# Steady oxide film and rate ceiling for germanium in dilute peroxide

## Premises and conventions

I treat a flat germanium surface that recedes along its normal. Peroxide turns germanium into oxide at the buried interface, and the bath dissolves the oxide at its outer face. The question is how thick the oxide becomes and which of the two steps sets the etch rate.

My variable is the oxide thickness $x(t)\ge 0$, a continuous function of time. I express both oxide rates as oxide thickness per unit time, so that they can be subtracted directly. The premises are these.

1. **Growth.** Oxide forms at the rate
$$g(x)=G\,e^{-x/L},\qquad G>0,\quad L>0. \tag{1}$$
Here $G$ is the growth rate on a bare surface, and $L$ is the thickness over which growth falls by a factor $e$.

2. **Dissolution.** Oxide is removed at a rate $D$. Where a film is present, $D=d$ with a constant $d>0$. On a bare surface $0\le D\le d$, because the bath can remove oxide no faster than $d$ and may find less than that to remove.

3. **One path.** Germanium leaves the crystal by oxidation alone, and all of it passes through the oxide.

4. **Constant conditions.** $G$, $L$ and $d$ do not change with time within one bath, and the density of the oxide is fixed.

The film balance is therefore
$$\frac{dx}{dt}=G\,e^{-x/L}-D. \tag{2}$$

I call the recession speed of the germanium interface the etch rate $R$, and the recession since $t=0$ the etch depth $h$. They are thicknesses of germanium, so I need a conversion. Let the crystal hold $n_{\rm Ge}$ germanium atoms per volume and the oxide $n_{\rm ox}$. In a time $dt$ the crystal loses $n_{\rm Ge}\,dh$ atoms per area, and the new oxide takes up $n_{\rm ox}\,g\,dt$. By premise 3 the two are equal, which gives
$$R=\frac{dh}{dt}=v\,g(x),\qquad v=\frac{n_{\rm ox}}{n_{\rm Ge}}. \tag{3}$$
The number $v$ is the thickness of germanium consumed per thickness of oxide formed. The etch rate thus follows the growth of oxide at every moment. It follows dissolution when the two balance.

## The stationary film

With a film present, $D=d$. A thickness $x_*>0$ is stationary if $G e^{-x_*/L}=d$. The left side falls strictly with thickness, so there is at most one such value. Taking the logarithm gives
$$x_*=L\ln\frac{G}{d}. \tag{4}$$
This is positive if and only if $G>d$. For $G\le d$ there is no stationary film of positive thickness.

The direction of motion follows from the same monotonic fall. For $G>d$, a film thinner than $x_*$ grows faster than it dissolves, and a thicker one dissolves faster than it grows. Both move toward $x_*$. To find how quickly, I solve the balance in full.

## Solving the film balance

The exponential suggests the variable $u=e^{x/L}$, which equals 1 on a bare surface and exceeds 1 under a film. By the chain rule,
$$\frac{du}{dt}=\frac{u}{L}\frac{dx}{dt}=\frac{u}{L}\left(\frac{G}{u}-d\right)=\frac{G-d\,u}{L}. \tag{5}$$
The nonlinear equation for $x$ has become a linear one for $u$. I define
$$\tau=\frac{L}{d},\qquad \gamma=\frac{G}{d},$$
and write (5) as
$$\frac{d}{dt}(u-\gamma)=-\frac{u-\gamma}{\tau}.$$
The difference $u-\gamma$ therefore decays as a single exponential. With $u_0=e^{x_0/L}$ for a starting thickness $x_0$,
$$u(t)=\gamma+(u_0-\gamma)\,e^{-t/\tau}, \tag{6}$$
$$x(t)=L\ln\!\left[\gamma+(u_0-\gamma)\,e^{-t/\tau}\right]. \tag{7}$$
This holds for as long as a film is present, that is, while $u>1$.

As a check I let $d\to0$ at fixed $t$. Rearranging (6) gives
$$u=u_0e^{-td/L}+\frac{G}{d}\left(1-e^{-td/L}\right)\;\longrightarrow\;u_0+\frac{Gt}{L}.$$
For a bare start this is $x=L\ln(1+Gt/L)$, the logarithmic growth law that follows from integrating (1) without dissolution.

## Fast oxidation: the film settles

Now let $G>d$, so that $\gamma>1$.

I first need to know that a bare surface does not stay bare. If $x$ were zero throughout some interval, (2) would require $D=G>d$, which premise 2 forbids. The film therefore starts to form at once. For thicknesses near zero its growth exceeds $d$, so it cannot shrink back to zero. Equation (7) then applies from $t=0$ with $u_0=1$.

It also stays valid. Equation (6) can be written as a weighted mean,
$$u(t)=u_0\,e^{-t/\tau}+\gamma\left(1-e^{-t/\tau}\right).$$
Since $u_0\ge1$ and $\gamma>1$, we have $u>1$ for every $t>0$. As $t\to\infty$, $u\to\gamma$ and $x\to L\ln\gamma=x_*$, whatever the starting thickness.

### What the relaxation time means

Subtracting $x_*$ from (7) gives the deviation
$$x(t)-x_*=L\ln\!\left[1+\left(\frac{u_0}{\gamma}-1\right)e^{-t/\tau}\right]. \tag{8}$$
At late times the second term in the bracket tends to zero. Since $\ln(1+\epsilon)/\epsilon\to1$ as $\epsilon\to0$,
$$x(t)-x_*\;\sim\;L\left(\frac{u_0}{\gamma}-1\right)e^{-t/\tau}.$$
So $\tau=L/d$ is the decay time of $u-\gamma$ at all times, and that of the thickness deviation at late times.

Linearizing gives the same time and shows why $G$ drops out. The slope of the net growth rate at the stationary film is
$$\left.\frac{d}{dx}\left(Ge^{-x/L}-d\right)\right|_{x_*}=-\frac{G e^{-x_*/L}}{L}=-\frac dL. \tag{9}$$
A larger $G$ makes the film thicker until growth has again fallen to $d$. The slope of an exponential is proportional to its value, and at $x_*$ that value is $d$.

The approach from a bare surface is not a single exponential in $x$, so its half-time differs from $\tau\ln2$. Half the final thickness means $u=\sqrt\gamma$. From (6) with $u_0=1$,
$$e^{-t_{1/2}/\tau}=\frac{\gamma-\sqrt\gamma}{\gamma-1}=\frac{\sqrt\gamma}{\sqrt\gamma+1},$$
$$t_{1/2}=\tau\ln\!\left(1+\frac{1}{\sqrt{\gamma}}\right). \tag{10}$$
For $\gamma>1$ this is shorter than $\tau\ln2$.

### The etch rate and the etch depth

From (3), $R=vG/u$. For a bare start,
$$R(t)=\frac{v\,d}{1-(1-1/\gamma)\,e^{-t/\tau}}. \tag{11}$$
The rate begins at $vG$ and falls steadily to
$$R_\infty=v\,d. \tag{12}$$
In the steady state dissolution sets the etch rate. Stronger oxidation makes a thicker film, which cancels the gain.

The depth follows without integrating (11). While a film is present, (2) says $g=dx/dt+d$, and so
$$h(t)=v\int_0^t g\,dt'=v\left[d\,t+x(t)-x_0\right]. \tag{13}$$
The term $v\,d\,t$ is the germanium that has passed into the bath. The term $v(x-x_0)$ is the germanium held in the added oxide.

For a bare start the late-time depth approaches the straight line
$$h\simeq v\,d\,t+v\,x_*. \tag{14}$$
Its slope gives the ceiling and its intercept gives the film. Two baths with the same $L$, $d$ and $v$ but different bare growth rates $G_1,G_2>d$ have parallel lines, whose intercepts differ by $vL\ln(G_1/G_2)$.

Equation (13) also guards against a misreading. The average rate of a bare-start etch is
$$\frac{h}{t}=v\,d+\frac{v\,x(t)}{t},$$
which exceeds $vd$ at every finite time. The ceiling applies to the steady rate. A short etch that starts bare includes the germanium used to build the film.

## Slow oxidation: no film persists

Next let $G<d$, so that $\gamma<1$. At any thickness $x>0$ growth is below $G$, hence below $d$, and the film shrinks.

Suppose the surface starts with a film, $u_0>1$. Equation (6) heads toward $\gamma<1$ and so reaches $u=1$ at a finite time. Setting $u=1$ gives
$$t_0=\tau\ln\frac{u_0-\gamma}{1-\gamma}. \tag{15}$$
Numerator and denominator are positive and the numerator is larger, so $t_0>0$. As $\gamma\to1$ from below, the denominator vanishes and the clearing time grows without bound.

After $t_0$ the surface stays bare. To show this, I suppose that a film were present at some later time $t_1$, and let $s$ be the last bare moment before it. Between $s$ and $t_1$ a film is present throughout, so $x$ falls throughout. Then $x(t_1)<x(s)=0$, which is impossible.

With $x=0$ held constant, (2) requires $D=G$. The bath removes oxide as fast as it forms, although it could remove more. The etch rate is
$$R_\infty=v\,G. \tag{16}$$
Oxidation now sets the rate. During clearing the rate is $vG/u$, below $vG$, and it rises to $vG$ as the film disappears. A surface that starts bare etches at $vG$ from the first moment.

The depth removed during clearing follows from (13) with final thickness zero:
$$h(t_0)=v\left(d\,t_0-x_0\right). \tag{17}$$
The old film contributes $x_0$ to the dissolved oxide, and the remainder was formed from fresh germanium.

### The boundary case

For $G=d$, (6) becomes $u=1+(u_0-1)e^{-t/\tau}$. An initial film thins toward zero but is not removed in finite time. A bare surface stays bare, by the argument just given, since growth under any film is still below $d$. In both cases the rate tends to $vG=vd$, so the two regimes join continuously.

## The ceiling as a function of concentration

Equations (12) and (16) combine into
$$R_\infty=v\min(G,d). \tag{18}$$
The slower of two rates sets the result: the growth rate on a bare surface or the dissolution rate. The length $L$ does not appear. It sets the film thickness and the time needed to reach it.

To turn this into a statement about peroxide, I add a fifth premise: the bare growth rate is proportional to the peroxide concentration $C$, while $L$ and $d$ do not depend on it. With $G=kC$, the crossover lies at
$$C_*=\frac dk. \tag{19}$$
Then
$$R_\infty=\begin{cases}v\,k\,C,&C\le C_*,\\ v\,d,&C\ge C_*,\end{cases}
\qquad
x_*=\begin{cases}0,&C\le C_*,\\ L\ln(C/C_*),&C\ge C_*.\end{cases}$$
Below $C_*$, doubling the concentration without crossing $C_*$ doubles the steady rate. Above it, doubling the concentration leaves the steady rate unchanged and adds $L\ln2$ to the film.

The response to dissolution is the reverse. While $d<G$, raising $d$ raises the steady rate in proportion and thins the film. Once $d$ exceeds $G$, a further increase changes neither.

### How much depends on the exponential

The ceiling needs less than (1). Let $g(x)$ be any smooth, strictly decreasing growth law with $g(0)>d$ that falls below $d$ for a thick enough film. There is then one thickness with $g(x_*)=d$. Thinner films grow and thicker ones shrink, so the thickness approaches $x_*$ monotonically. By (3) the steady etch rate is again $vd$.

The exponential form is what gives the logarithm in (4). It also gives the relaxation time $L/d$, which for a general law with $g'(x_*)<0$ is replaced by $1/|g'(x_*)|$.

## Numerical illustration: germanium moved from a stronger to a weaker bath

I take a model germanium surface in two dilute peroxide baths. The parameters are assumed, so the results belong to the model:

- protection length $L=$ 0.5 nm;
- dissolution rate $d=$ 0.4 nm/s of oxide;
- bare growth rate 2 nm/s of oxide at a peroxide concentration of 500 mol/m³, with $G$ proportional to $C$;
- germanium consumed per oxide thickness $v=$ 0.5.

Equation (19) places the crossover at $C_*=$ 100 mol/m³. The stronger bath, at 500 mol/m³, lies above it. The weaker bath, at 50 mol/m³, lies below it.

| Quantity | Stronger bath | Weaker bath |
|---|---|---|
| Bare growth rate $G$ (nm/s) | 2 | 0.200 |
| Ratio $\gamma=G/d$ | 5 | 0.500 |
| Steady film (nm) | 0.805 | 0 |
| Steady etch rate (nm/s of Ge) | 0.200 | 0.100 |
| Step that sets the rate | dissolution | oxidation |

The concentrations differ by a factor of 10, but the steady rates differ by a factor of 2. The ceiling accounts for the difference between these factors.

Doubling the dissolution rate from 0.4 to 0.8 nm/s of oxide doubles the ceiling but leaves the steady rate in the weaker bath unchanged. The figure shows both cases as the steady etch rate against peroxide concentration, with $v=$ 0.5 and the ratio $k=G/C$ held fixed. The two curves share the same rising line up to 100 mol/m³, where the lower one levels off; the upper one rises on to 200 mol/m³.

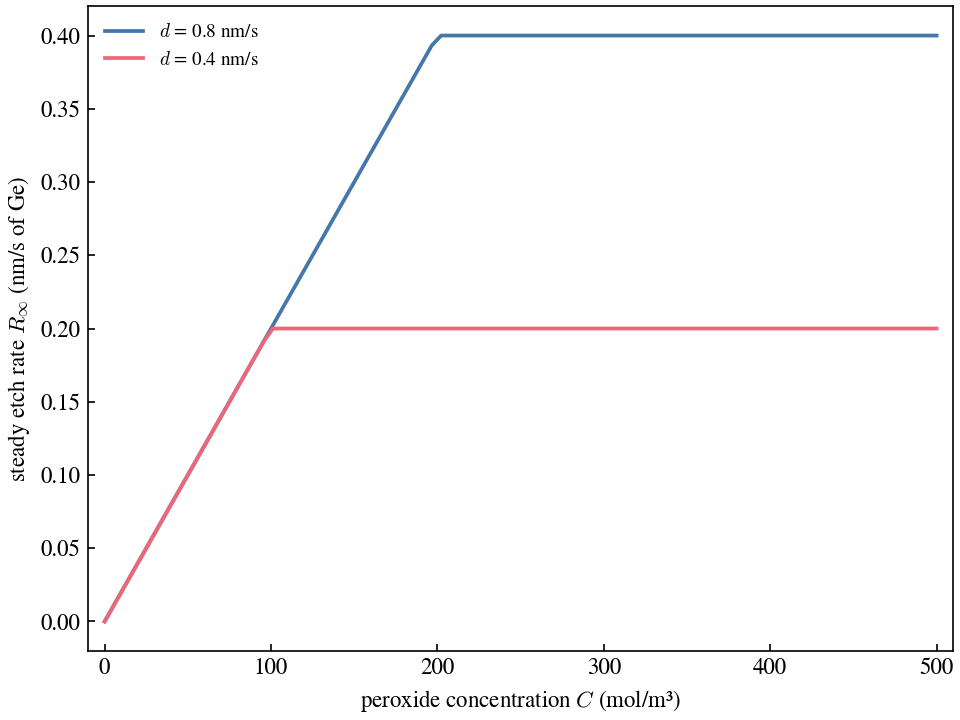

**Stronger bath.** The surface starts bare. The relaxation time is $\tau=$ 1.25 s, and by (10) half the final film is present after 0.462 s. After 60 s, (13) gives an etch depth of 12.4 nm. Of this, 12 nm has passed into the bath, and 0.402 nm is held in the oxide.

**Weaker bath.** I now transfer the surface, with its steady film of 0.805 nm, to the weaker bath. Here $u_0$ equals the ratio $\gamma$ of the stronger bath. Equation (15) gives a clearing time of 2.75 s, during which (17) gives 0.147 nm of further germanium loss. From then on the surface is bare and recedes at 0.100 nm/s. After 60 s in this bath the further depth is 5.87 nm, compared with 6 nm for a surface that enters it bare. The inherited film therefore costs 0.128 nm of etch depth.